# Stored gas and the Stefan correction to the shrinking core

During a self-limiting half-cycle, a reactant diffuses into a pore and saturates its wall from the mouth inward. The quasi-steady shrinking-core model treats all of the arriving reactant as consumed at the saturation front and ignores the gas that fills the pore behind it. This page derives the front position with that gas included.

Let $n_0$ be the reactant density at the mouth, $N$ the number of reactive sites per pore volume, $D$ the diffusivity, and

$$\varepsilon=\frac{n_0}{N}.$$

The front depth is $s(t)=2q\sqrt{Dt}$, where $q>0$ solves

$$\sqrt{\pi}\,q\,e^{q^2}\operatorname{erf}(q)=\varepsilon ,$$

and for small $\varepsilon$

$$s^2=2\varepsilon Dt\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}-\dots\right).$$

The factor in front of the bracket is the quasi-steady result. The bracket is the Stefan correction.

## 1. Premises and conventions

The coordinate $x$ runs from the mouth, $x=0$, into the pore. Fluxes are molecules per pore cross-section and time, positive inward. The error function is $\operatorname{erf}(z)=\frac{2}{\sqrt\pi}\int_0^z e^{-u^2}du$.

1. **Geometry.** The pore is straight, its cross-section is constant, and the deposit does not narrow it. Densities are uniform over the cross-section, so the problem has one spatial dimension.
2. **Reaction.** Each site consumes one reactant molecule, irreversibly, and releases one product molecule. A saturated site is inert.
3. **Sharp front.** The reaction is so fast that the wall is saturated for $x<s(t)$ and untouched for $x>s(t)$. The reactant density vanishes at the front and beyond it.
4. **Gas.** The gas is ideal and isothermal, with uniform total pressure. Before the exposure the pore holds inert gas at that pressure. All species share one pair diffusivity $D_m$ and one wall (Knudsen) diffusivity $D_K$.
5. **Exposure.** From $t=0$ the reactant density at the mouth is held at $n_0$. The front starts at $s(0)=0$ and has not yet reached the end of the pore.

## 2. Why the reactant obeys a linear diffusion equation

An undiluted reactant does not obey Fick's law with constant $D$ merely because it is a gas; the one-for-one release in premise 2 is what brings this about. Let $J_i$ be the flux and $y_i$ the mole fraction of species $i$. The Maxwell–Stefan equations with a wall term read, at uniform pressure and temperature,

$$-\frac{\partial n_i}{\partial x}=\frac{J_i}{D_K}+\sum_{j\ne i}\frac{y_jJ_i-y_iJ_j}{D_m}.$$

Every molecule consumed at the front is replaced by one released there, and the total density is uniform. The net flux is therefore zero: $\sum_jJ_j=0$, or $\sum_{j\neq i}J_j=-J_i$. Together with $\sum_{j\ne i}y_j=1-y_i$ this turns the sum into

$$\frac{(1-y_i)J_i+y_iJ_i}{D_m}=\frac{J_i}{D_m}.$$

For the reactant, with density $n$ and flux $J$, it follows that

$$J=-D\frac{\partial n}{\partial x},\qquad \frac1D=\frac1{D_m}+\frac1{D_K}.$$

No reaction takes place on the saturated wall, so molecules are conserved there, $\partial n/\partial t=-\partial J/\partial x$. Hence

$$\frac{\partial n}{\partial t}=D\frac{\partial^2n}{\partial x^2},\qquad 0<x<s(t).\tag{1}$$

The boundary conditions are

$$n(0,t)=n_0,\qquad n(s(t),t)=0.\tag{2}$$

## 3. The balance at the front

In a time $dt$ the front advances by $ds$ and saturates $N\,ds$ sites per cross-section. The reactant reaching the moving front from behind is $J\,dt-n\,ds$, both evaluated at $x=s$. The second term vanishes because $n(s,t)=0$. Supply equals consumption:

$$-D\left.\frac{\partial n}{\partial x}\right|_{x=s}=N\frac{ds}{dt}.\tag{3}$$

Equations (1)–(3) with $s(0)=0$ form a one-phase Stefan problem: the domain of the diffusion equation grows at a rate that the solution itself determines.

## 4. The quasi-steady answer

The quasi-steady model replaces the left side of (1) by zero. The profile is then a straight line between the values in (2),

$$n=n_0\left(1-\frac{x}{s}\right),$$

and (3) becomes $N\,ds/dt=Dn_0/s$. Multiplication by $s/N$ and integration from $s(0)=0$ give

$$s_0^2=2\varepsilon Dt,\tag{4}$$

where the subscript marks the quasi-steady depth. Setting $\partial n/\partial t$ to zero means that no flux is spent on filling the pore with gas. This is the step to be corrected.

## 5. The solution with stored gas

The data contain no fixed length, which suggests a density that depends on $x$ and $t$ through

$$\eta=\frac{x}{2\sqrt{Dt}}.$$

Write $n=n_0f(\eta)$. The derivatives are

$$\frac{\partial n}{\partial t}=-\frac{\eta}{2t}\,n_0f',\qquad D\frac{\partial^2n}{\partial x^2}=\frac{1}{4t}\,n_0f''.$$

Equation (1) therefore becomes

$$f''+2\eta f'=0.$$

This is a first-order equation for $f'$, with solution $f'\propto e^{-\eta^2}$. A second integration gives $f=A+B\operatorname{erf}(\eta)$.

The condition $f=0$ at the front must hold at all times, so the front sits at a fixed value $\eta=q$. This means

$$s=2q\sqrt{Dt}.\tag{5}$$

The conditions $f(0)=1$ and $f(q)=0$ give $A=1$ and $B=-1/\operatorname{erf}(q)$:

$$n=n_0\left[1-\frac{\operatorname{erf}\!\left(x/2\sqrt{Dt}\right)}{\operatorname{erf}(q)}\right].\tag{6}$$

It remains to satisfy (3). From (6), the flux at any position behind the front is

$$J=n_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-\eta^2}}{\operatorname{erf}(q)},\tag{7}$$

while (5) gives $ds/dt=q\sqrt{D/t}$. At $\eta=q$, equation (3) reads

$$n_0\sqrt{\frac{D}{\pi t}}\;\frac{e^{-q^2}}{\operatorname{erf}(q)}=Nq\sqrt{\frac Dt}.$$

The time cancels, which confirms that a constant $q$ is consistent, and

$$\sqrt\pi\,q\,e^{q^2}\operatorname{erf}(q)=\varepsilon.\tag{8}$$

For $q>0$ the factors $q$, $e^{q^2}$ and $\operatorname{erf}(q)$ are positive and increasing. Their product rises continuously from zero without bound, so (8) has one positive root for each $\varepsilon>0$. By the uniqueness theorem for the one-phase Stefan problem with constant positive boundary density and $s(0)=0$, the solution found from the similarity form is the solution of the problem.

## 6. Expansion for small density ratio

Define $G(q)=\frac{\sqrt\pi}{2}e^{q^2}\operatorname{erf}(q)$, so that (8) is $2qG=\varepsilon$. Differentiation gives

$$G'=2qG+1,\qquad G(0)=0.$$

Since $G$ is odd, insert $G=\sum_{k\ge0}g_kq^{2k+1}$. Comparing powers of $q$ yields $g_0=1$ and $(2k+1)g_k=2g_{k-1}$, hence

$$G=q+\frac{2q^3}{3}+\frac{4q^5}{15}+\dots$$

Now set $Y=2q^2$. By (5), $s^2=2YDt$, so $Y$ takes the place that $\varepsilon$ has in the quasi-steady law (4). Equation (8) becomes

$$\varepsilon=Y+\frac{Y^2}{3}+\frac{Y^3}{15}+\dots\tag{9}$$

The right side is a power series with slope 1 at the origin, so it can be inverted as a power series. Put $Y=\varepsilon+a\varepsilon^2+b\varepsilon^3+\dots$ and compare coefficients:

- order $\varepsilon^2$: $a+\frac13=0$, so $a=-\frac13$;
- order $\varepsilon^3$: $b+\frac{2a}{3}+\frac1{15}=0$, so $b=\frac29-\frac1{15}=\frac7{45}$.

The result is

$$\boxed{\,s^2=2\varepsilon Dt\left(1-\frac{\varepsilon}{3}+\frac{7\varepsilon^2}{45}+O(\varepsilon^3)\right)}\tag{10}$$

At a given time the quasi-steady model puts the front too deep. Taking the square root of (10) shows that $s/s_0=1-\varepsilon/6+O(\varepsilon^2)$: the relative error in depth is half of that in $s^2$.

## 7. Where the one third comes from

A balance weighted with $x$ shows the origin of the first-order term and bounds the correction at any $\varepsilon$. Differentiate the first moment of the stored gas. The contribution from the moving limit vanishes because $n(s,t)=0$:

$$\frac{d}{dt}\int_0^sxn\,dx=D\int_0^sx\frac{\partial^2n}{\partial x^2}dx=D\left[x\frac{\partial n}{\partial x}-n\right]_0^s=Dn_0-Ns\frac{ds}{dt}.$$

The last step used (2) and (3). Integration from $t=0$ gives

$$\frac{Ns^2}{2}+\int_0^sxn\,dx=Dn_0t.\tag{11}$$

Without the integral, (11) is the quasi-steady law. The integral is positive, so $s^2<2\varepsilon Dt$.

For the opposite bound, note that $\operatorname{erf}$ is strictly concave for positive argument. The density (6) is therefore strictly convex in $x$ and lies below the straight line that joins its end values. For that line the moment is

$$\int_0^sx\,n_0\left(1-\frac xs\right)dx=\frac{n_0s^2}{6}.$$

Insertion in (11) gives $Dn_0t<\frac{Ns^2}{2}\left(1+\frac\varepsilon3\right)$. Both bounds together read

$$\frac{1}{1+\varepsilon/3}<\frac{s^2}{2\varepsilon Dt}<1.\tag{12}$$

The term $\varepsilon/3$ in (12) is thus the ratio of two moments: that of a linear gas profile, $n_0s^2/6$, to that of the reacted sites, $Ns^2/2$.

The density ratio $\varepsilon$ is the only parameter on which the correction factor $s^2/(2\varepsilon Dt)$ depends; the plot compares the factor from the root of (8) with the truncated expansions and the bounds (12). The root stays close above the lower bound, while the first-order expansion falls below that bound. With the second-order term the expansion follows the root at small $\varepsilon$, but then turns upward while the root continues to fall.

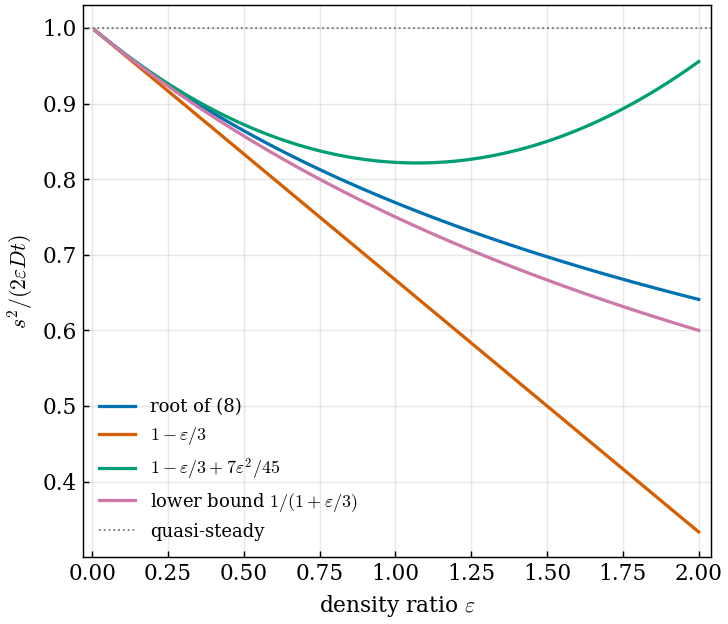

## 8. Consequences for exposure time and dose

**Exposure time.** Let $t_L$ be the time at which the front reaches depth $L$, and $t_{L,0}=L^2/(2\varepsilon D)$ its quasi-steady value. Since $t_L=L^2/(2YD)$, their ratio is $t_L/t_{L,0}=\varepsilon/Y$. The bounds (12) become

$$t_{L,0}<t_L<t_{L,0}+\frac{L^2}{6D}.\tag{13}$$

The delay caused by stored gas is less than $L^2/(6D)$, a time that contains neither the site density nor the reactant density. By (10) the delay approaches this value as $\varepsilon\to0$ at fixed $L$ and $D$.

**Dose.** By (7), the flux at the mouth exceeds that at the front by the factor $e^{q^2}$, which does not depend on time. Integration over time shows that the pore has taken in $Ns\,e^{q^2}$ molecules per cross-section, of which $Ns$ have reacted. The stored amount is the difference,

$$\int_0^sn\,dx=Ns\left(e^{q^2}-1\right)=\frac{n_0s}{2}\left(1+O(\varepsilon)\right).$$

**A tempting shortcut.** One might add the stored amount $n_0s/2$ to the reacted amount $Ns$ and feed both with the quasi-steady flux $Dn_0/s$. This gives $s^2=2\varepsilon Dt/(1+\varepsilon/2)$, with a first correction of $-\varepsilon/2$ instead of $-\varepsilon/3$. The mistake is in the flux. At a given depth $s$, the flux at the front is

$$N\frac{ds}{dt}=\frac Y\varepsilon\,\frac{Dn_0}{s}=\left(1-\frac\varepsilon3+\dots\right)\frac{Dn_0}{s},$$

and the flux at the mouth is larger by $e^{q^2}=1+\varepsilon/2+\dots$, which makes it

$$\left(1+\frac\varepsilon6+\dots\right)\frac{Dn_0}{s}.$$

Storage steepens the profile at the mouth and flattens it at the front. The difference of the two fluxes, $\varepsilon/2$ in units of $Dn_0/s$, fills the lengthening pore section with gas.

## 9. Illustration: molecular oxygen in a macropore

Consider a model cylindrical pore of diameter $w=$ 5 µm and depth $L=$ 1 mm, with an aspect ratio of 200. Ozone-free oxygen at $p=$ 10 kPa is held at its mouth, undiluted, at $T=$ 500 K. The wall carries an assumed density $\sigma=$ 5 nm⁻² of sites that obey premise 2. The assumed pair diffusivity at this pressure is $D_m=$ 5 cm²/s.

**Density ratio.** A cylinder has wall area $4/w$ per volume, so $N=4\sigma/w$. With the ideal-gas law $n_0=p/(k_BT)$,

$$\varepsilon=\frac{pw}{4\sigma k_BT}.$$

The values are $n_0=$ 1.45 × 10²⁴ m⁻³ and $N=$ 4.00 × 10²⁴ m⁻³, which give $\varepsilon=$ 0.362. At fixed temperature and site density, this ratio grows in proportion to both pressure and pore width.

**Diffusivity.** For free-molecular transport in a long cylinder with diffuse reflection, $D_K=w\bar v/3$ with $\bar v=\sqrt{8k_BT/(\pi m)}$. The molecular mass $m=$ 32 amu gives $D_K=$ 9.59 cm²/s. The model assigns this value to all species, as premise 4 requires. The combined diffusivity is $D=$ 3.29 cm²/s.

**Front constant.** The root of (8) is $q=$ 0.4029. The table compares the resulting correction factor with its expansion and its lower bound.

| Expression for $s^2/(2\varepsilon Dt)$ | Value |
|---|---|
| Root of (8), $2q^2/\varepsilon$ | 0.8964 |
| $1-\varepsilon/3$ | 0.8793 |
| $1-\varepsilon/3+7\varepsilon^2/45$ | 0.8997 |
| Lower bound $1/(1+\varepsilon/3)$ | 0.8923 |

**Exposure time.** The quasi-steady model predicts that the front reaches the pore end after 4.20 ms. With stored gas the time is 4.69 ms, longer by the factor 1.116. The delay of 0.486 ms lies below the bound $L^2/(6D)=$ 0.507 ms from (13).

If the exposure of this model pore stopped at the quasi-steady time, the front would stand at 947 µm. The last 53.2 µm of the wall would still be unreacted at that moment.